# Longitudinal and lateral straggling of heavy ions

**Problem.** An ion of mass $M_1$ and energy $E$ slows down in an amorphous target of atoms of mass $M_2$. For power-law nuclear scattering and small $\mu=M_2/M_1$, find the variance of its stopping point in depth, the variance along one lateral axis, and their ratio. Evaluate them for Pb at 150 keV in amorphous Si.

## 1. Premises and notation

1. The target is homogeneous, isotropic and unbounded, with $N$ atoms per unit volume. The ion starts at the origin along the depth axis $x$ and comes to rest at $\mathbf r=(x,y,z)$.
2. The ion flies straight between independent, elastic, nonrelativistic binary collisions with atoms at rest. The scattering azimuth is uniformly distributed. There is no electronic stopping, and the ion is followed to zero energy.
3. The cross-section for an energy transfer $T$ is
$$d\sigma=C\,E^{-m}\,T^{-1-m}\,dT,\qquad 0<T\le\gamma E,\qquad \gamma=\frac{4\mu}{(1+\mu)^2},$$
with the same constants $C$ and $m$ at all energies and $0<m<1$.
4. The mass ratio satisfies $\mu<1$, and the second moments of $\mathbf r$ are finite. The expansion in $\mu$ is made at fixed $m$.

Angle brackets denote averages over ion histories. Axial symmetry gives $\langle y\rangle=\langle z\rangle=0$. The projected range, the depth variance and the variance along one lateral axis are

$$R_p=\langle x\rangle,\qquad \Delta R_p^2=\langle x^2\rangle-R_p^2,\qquad \Delta R_\perp^2=\langle y^2\rangle=\langle z^2\rangle .$$

The standard deviations $\Delta R_p$ and $\Delta R_\perp$ are the longitudinal and lateral straggling. The mean square distance from the beam axis is $2\Delta R_\perp^2$.

## 2. One collision

For an ion of speed $v$, the centre of mass moves with speed $v/(1+\mu)$. In that frame the ion has speed $\mu v/(1+\mu)$, and the collision turns its velocity through an angle $\Theta$. The laboratory velocity afterwards has the components

$$v'_\parallel=v\,\frac{1+\mu\cos\Theta}{1+\mu},\qquad v'_\perp=v\,\frac{\mu\sin\Theta}{1+\mu}$$

along and across the old direction. Put $t=\sin^2(\Theta/2)$ and $\beta=2\mu/(1+\mu)$. Then $v'_\parallel=v(1-\beta t)$ and $v_\perp'^2=v^2\beta^2t(1-t)$. Adding the squares gives the new energy $E'$, and dividing by the new speed gives the laboratory deflection $\phi$:

$$\frac{E'}{E}=1-\gamma t,\qquad \cos\phi=\frac{1-\beta t}{\sqrt{1-\gamma t}},\qquad \sin^2\phi=\frac{\beta^2\,t(1-t)}{1-\gamma t}. \tag{1}$$

Thus $T=\gamma Et$, and premise 3 gives the number of collisions per unit path as

$$N\,d\sigma=\frac{t^{-1-m}\,dt}{\ell(E)},\qquad \ell(E)=\frac{\gamma^mE^{2m}}{NC},\qquad 0<t\le1. \tag{2}$$

The length $\ell$ is fixed by the stopping force, the mean energy loss per unit path:

$$F=N\int T\,d\sigma=\frac{\gamma E}{(1-m)\,\ell}. \tag{3}$$

## 3. Equations for the moments

Let $f(\mathbf r)$ be a polynomial of at most second degree in the stopping point. Cut the cross-section off at a small $t$, so that its total $\sigma$ is finite, and consider the first element $\delta s$ of the path.

With probability $1-N\sigma\,\delta s$ there is no collision. The ion then starts afresh from a point displaced by $\delta s$ along $x$, and the average of $f$ is $\langle f\rangle+\delta s\,\langle\partial f/\partial x\rangle$.

With probability $N\,\delta s\,d\sigma$ there is a collision of a given kind. The ion then starts afresh with energy $E'$, at the angle $\phi$ to the $x$ axis. Denote the average for such a start by $\langle f\rangle'$.

The weighted sum of the two cases must reproduce $\langle f\rangle$. Its terms of first order in $\delta s$ give

$$\Big\langle\frac{\partial f}{\partial x}\Big\rangle=N\int d\sigma\,\big[\langle f\rangle-\langle f\rangle'\big]. \tag{4}$$

For an ion starting along any unit vector $\mathbf e$, isotropy of the target and symmetry about $\mathbf e$ require

$$\langle r_i\rangle=R_p\,e_i,\qquad \langle r_ir_j\rangle=\tfrac13A\,\delta_{ij}+B\left(e_ie_j-\tfrac13\delta_{ij}\right),$$

where $R_p$, $A$ and $B$ depend on the energy but not on $\mathbf e$. Taking $\mathbf e$ along $x$ identifies

$$A=\langle x^2\rangle+2\langle y^2\rangle,\qquad B=\langle x^2\rangle-\langle y^2\rangle. \tag{5}$$

Now choose $f=x$, $f=r^2$ and $f=\tfrac12(3x^2-r^2)$ in turn. Their derivatives with respect to $x$ are $1$, $2x$ and $2x$. After a collision $e_x=\cos\phi$, so their primed averages are $R_p(E')\cos\phi$, $A(E')$ and $B(E')P_2(\cos\phi)$, where $P_2(\cos\phi)=1-\tfrac32\sin^2\phi$ is the second Legendre polynomial. Equation (4) becomes

$$\begin{aligned}
1&=N\int d\sigma\,\big[R_p(E)-R_p(E')\cos\phi\big],\\
2R_p(E)&=N\int d\sigma\,\big[A(E)-A(E')\big],\\
2R_p(E)&=N\int d\sigma\,\big[B(E)-B(E')P_2(\cos\phi)\big].
\end{aligned} \tag{6}$$

## 4. Solution by scaling

By (1), the deflection and the fractional energy loss depend on $t$ and not on $E$. By (2), the energy enters the collision rate through $\ell(E)$ alone. Histories that begin at different energies therefore have the same statistics when lengths are measured in units of $\ell(E)$. Hence $R_p\propto\ell$ and $A,B\propto\ell^2$.

A collision multiplies $\ell$ by

$$u=\frac{\ell(E')}{\ell(E)}=(1-\gamma t)^{2m},$$

so $R_p(E')=uR_p(E)$, $A(E')=u^2A(E)$ and $B(E')=u^2B(E)$. Define

$$\begin{aligned}
I_0&=\int_0^1\big(1-u^2\big)\,t^{-1-m}\,dt,\\
I_1&=\int_0^1\big(1-u\cos\phi\big)\,t^{-1-m}\,dt,\\
I_2&=\int_0^1\big(1-u^2P_2(\cos\phi)\big)\,t^{-1-m}\,dt .
\end{aligned}$$

Each bracket vanishes linearly as $t\to0$. The integrals therefore converge for $m<1$, and the cutoff has been removed. Equations (6) reduce to $R_pI_1=\ell$ and $AI_0=BI_2=2R_p\ell$, so

$$R_p=\frac{\ell}{I_1},\qquad \frac{A}{R_p^2}=\frac{2I_1}{I_0},\qquad \frac{B}{R_p^2}=\frac{2I_1}{I_2}. \tag{7}$$

From (5), $\langle y^2\rangle=(A-B)/3$ and $\langle x^2\rangle=A-2\langle y^2\rangle$. Inserting (7) gives

$$\frac{\Delta R_\perp^2}{R_p^2}=\frac{2I_1\,(I_2-I_0)}{3I_0I_2},\qquad \frac{\Delta R_p^2}{R_p^2}=\frac{2I_1-I_0}{I_0}-2\,\frac{\Delta R_\perp^2}{R_p^2}. \tag{8}$$

No expansion in $\mu$ has been made so far. The two differences in (8) can be formed under the integral sign:

$$\begin{aligned}
I_2-I_0&=\frac32\int_0^1u^2\sin^2\phi\;t^{-1-m}\,dt,\\
2I_1-I_0&=\int_0^1\big[(1-u)^2+2u(1-\cos\phi)\big]\,t^{-1-m}\,dt .
\end{aligned} \tag{9}$$

All terms in these integrands are non-negative, so each difference follows from the leading behaviour of its terms.

## 5. Expansion for small mass ratio

Let $\simeq$ denote equality up to a factor $1+O(\mu)$. Then $\gamma\simeq4\mu$, $\beta\simeq2\mu$ and $u\simeq1$. From the definition of $u$ and from (1),

$$1-u\simeq8m\mu t,\qquad 2(1-\cos\phi)=\frac{2\sin^2\phi}{1+\cos\phi}\simeq\sin^2\phi\simeq4\mu^2\,t(1-t).$$

These relations hold uniformly for $0<t<1$, because $\gamma t\le4\mu$ and $\beta t\le2\mu$. They may therefore be integrated, with

$$\int_0^1t^{-m}dt=\frac1{1-m},\qquad \int_0^1t^{1-m}dt=\frac1{2-m},\qquad \int_0^1t^{-m}(1-t)\,dt=\frac1{(1-m)(2-m)}.$$

The differences (9) become

$$I_2-I_0\simeq\frac{6\mu^2}{(1-m)(2-m)},\qquad 2I_1-I_0\simeq\frac{64m^2\mu^2}{2-m}+\frac{4\mu^2}{(1-m)(2-m)}. \tag{10}$$

Since $1-u^2=(1-u)(1+u)\simeq16m\mu t$, the integral $I_0$ is of first order in $\mu$. The differences (10) are of second order, so

$$I_0\simeq I_2\simeq2I_1\simeq\frac{16m\mu}{1-m}. \tag{11}$$

**Projected range.** Equations (3), (7) and (11) give

$$R_p=\frac{\gamma E}{(1-m)F\,I_1}\simeq\frac{E}{2mF}, \tag{12}$$

where $F$ is taken at the initial energy.

**Lateral variance.** In the first of equations (8), $2I_1/I_2\simeq1$. Therefore

$$\frac{\Delta R_\perp^2}{R_p^2}\simeq\frac{I_2-I_0}{3I_0}\simeq\frac{2\mu^2}{(1-m)(2-m)}\cdot\frac{1-m}{16m\mu}=\frac{\mu}{8m(2-m)}.$$

**Depth variance.** Dividing the second of equations (10) by $I_0$ gives

$$\frac{2I_1-I_0}{I_0}\simeq\frac{4\mu\,m(1-m)}{2-m}+\frac{\mu}{4m(2-m)}.$$

The last term comes from the deflections. It equals $2\Delta R_\perp^2/R_p^2$ at this order and cancels in (8). The surviving term comes from $(1-u)^2$. To first order in $\mu$, the depth variance is thus due to fluctuations of the energy loss, and the lateral variance to the deflections.

## 6. Result

Under premises 1 to 4, with remainders of order $\mu^2R_p^2$ at fixed $m$,

$$\boxed{\;\Delta R_p^2\simeq R_p^2\,\frac{4\mu\,m(1-m)}{2-m},\qquad \Delta R_\perp^2\simeq R_p^2\,\frac{\mu}{8m(2-m)}\;} \tag{13}$$

Both stragglings scale as $R_p\sqrt\mu$. In the ratio of the variances the factors $R_p^2$, $\mu$ and $2-m$ cancel:

$$\boxed{\;\frac{\Delta R_\perp^2}{\Delta R_p^2}\simeq\frac1{32\,m^2(1-m)}\;} \tag{14}$$

For $m=1/2$ the variances are $\tfrac23\mu R_p^2$ and $\tfrac16\mu R_p^2$. Their ratio is $1/4$, so the lateral straggling along one axis is half the longitudinal straggling in the limit of small $\mu$.

## 7. Numerical illustration: Pb in amorphous Si

Take $M_1$ = 207.2 amu, $M_2$ = 28.09 amu and $E$ = 150 keV. Then $\mu$ = 0.136, $\gamma$ = 0.421 and $\beta$ = 0.239. The model has two assumed parameters: the exponent $m$ = 0.5, and a stopping force $F$ = 2.5 keV/nm, which by (2) and (3) is independent of energy for this exponent. The results below are those of this model.

For $m=1/2$ the unexpanded equations (8) can be evaluated in closed form, which measures the error of (13) within the model. Here $u=1-\gamma t$, and integration of powers of $t$ gives

$$I_0=4\gamma-\tfrac23\gamma^2,\qquad I_2-I_0=2\beta^2\left(1-\tfrac15\gamma\right).$$

The remaining integral splits as

$$I_1=\int_0^1\frac{1-\sqrt{1-\gamma t}}{t^{3/2}}\,dt+\beta\int_0^1\sqrt{\frac{1-\gamma t}{t}}\,dt .$$

Integrate the first term by parts, substitute $\gamma t=\sin^2\psi$ in both, and use $\sqrt{1-\gamma}=1-\beta$ and $\beta=\sqrt{\mu\gamma}$. The first term is $2\sqrt\gamma\,\arcsin\sqrt\gamma-2\beta$, and the second is $\beta(1-\beta)+\sqrt\mu\,\arcsin\sqrt\gamma$. Hence

$$I_1=\left(2\sqrt\gamma+\sqrt\mu\right)\arcsin\sqrt\gamma-\beta(1+\beta).$$

The values are $I_0$ = 1.564, $I_1$ = 0.8791 and $I_2$ = 1.669, and (3) gives $\ell$ = 50.5 nm.

| Quantity | Leading order, (12) to (14) | Unexpanded, (7) and (8) |
|---|---|---|
| $R_p$ (nm) | 60 | 57.4 |
| $\Delta R_p^2/R_p^2$ | 0.0904 | 0.0772 |
| $\Delta R_\perp^2/R_p^2$ | 0.0226 | 0.0234 |
| $\Delta R_p$ (nm) | 18.0 | 15.9 |
| $\Delta R_\perp$ (nm) | 9.02 | 8.79 |
| $\Delta R_\perp^2/\Delta R_p^2$ | 0.250 | 0.304 |

At leading order the Pb ions stop at a mean depth of 60 nm, with a longitudinal straggling of 18.0 nm and a lateral straggling of 9.02 nm. These two stragglings exceed the unexpanded values of the same model by 13 % and 2.6 %, respectively.

How heavy may the target atoms be before the expansion in $\mu$ fails? The figure shows $\Delta R_p^2/R_p^2$ and $\Delta R_\perp^2/R_p^2$ against $M_2$ for Pb ions ($M_1$ = 207.2 amu) and $m$ = 0.5, both from the unexpanded equations (8) and from the leading order (13), which gives straight lines. The lateral variance stays close to its line over the whole range, whereas the depth variance falls below its line, by 15 % already for Si, so the ratio of lateral to depth variance rises above $1/4$ as the target atoms become heavier.

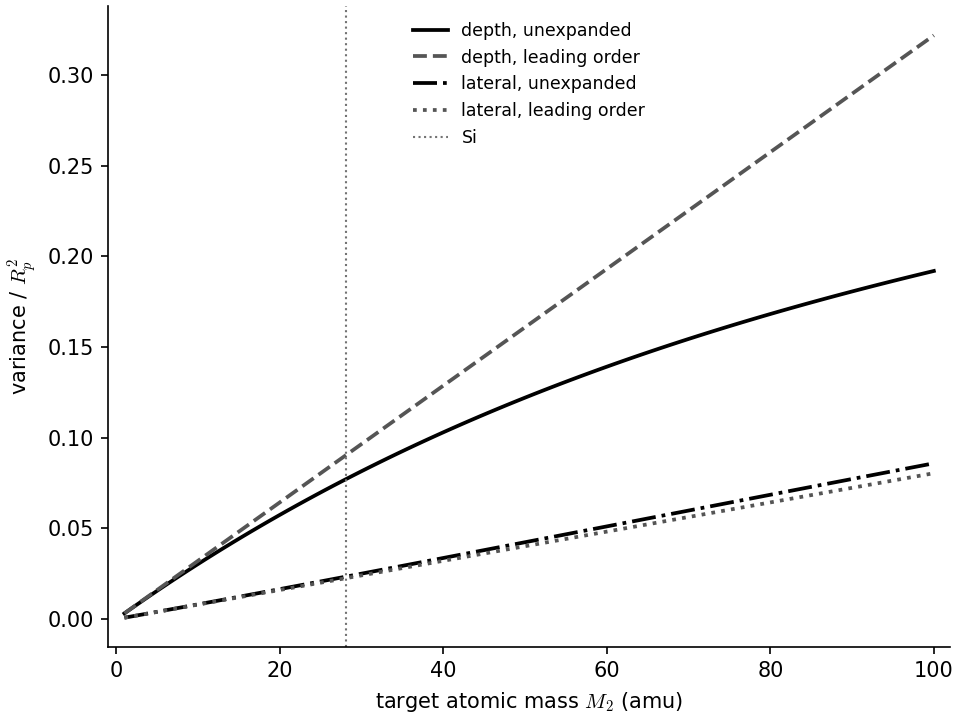

